The manuscript recommends that whenever the shell stiffness is dropped from the denominator of the core strain, the shell area should also be linearized, because the second replacement reduces the error of the first. The figure supports this for the wire drawn, but not as a general rule.

The reference is the uniaxial partition for a long, coherent, concentric core–shell wire, $\varepsilon_c=f\,k_s/(k_c+k_s)$, with misfit $f$ and axial stiffnesses $k_i=E_iA_i$ (Young modulus times area; $c$ core, $s$ shell). In panel (b) the purple curve does lie below the red one at every thickness shown. Panel (b) plots only the size of each error, however; the signs have to be taken from panel (a), by noting on which side of the black curve the red and grey curves run.

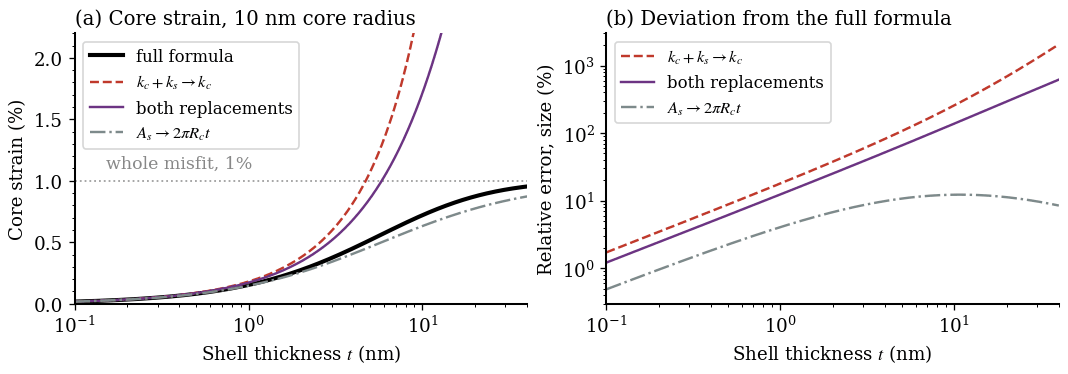

Those opposite sides show that the improvement is a cancellation. For core radius $R_c$ and shell thickness $t$, linearizing the area divides $k_s$ by $1+t/2R_c$. At $t=1$ nm the red curve reads about 18%, and the divisor is 1.05. The quotient $1.18/1.05$, less one, lands on the purple curve.

How much cancels depends on a setting that the figure never varies, the modulus ratio $r=E_s/E_c$. To first order in $t/R_c$, the signed relative errors are

| Replacement | Error divided by $t/R_c$ |
|---|---:|
| $k_c+k_s\to k_c$ | $2r$ |
| $A_s\to2\pi R_ct$ | $-1/2$ |
| both | $2r-1/2$ |

The plotted wire has $r=120/140\approx0.86$, so the first error dominates and the second trims it. At $r=1/4$ the two cancel to first order, and the combined error starts as $(t/R_c)^2/4$. Below $r=1/8$ the recommendation fails for thin shells: linearizing the area then overcorrects by more than the original error. For $r=0.05$ and $t/R_c=0.1$, dropping $k_s$ alone gives an error of $+1.1\%$; making both replacements gives $-3.8\%$.

More curves of the present kind would not settle the matter. The misfit cancels from every relative error, and a different core radius only slides the curves of panel (b) sideways, since thickness enters as $t/R_c$.

I therefore ask for signed errors against $t/R_c$ at several modulus ratios, including one below $1/8$ and one at $1/4$. On a logarithmic plot of error size, the latter should reveal the cancellation directly: the thin-shell slope of the combined error changes from one to two. Otherwise, the recommendation should be restricted to the modulus ratio shown.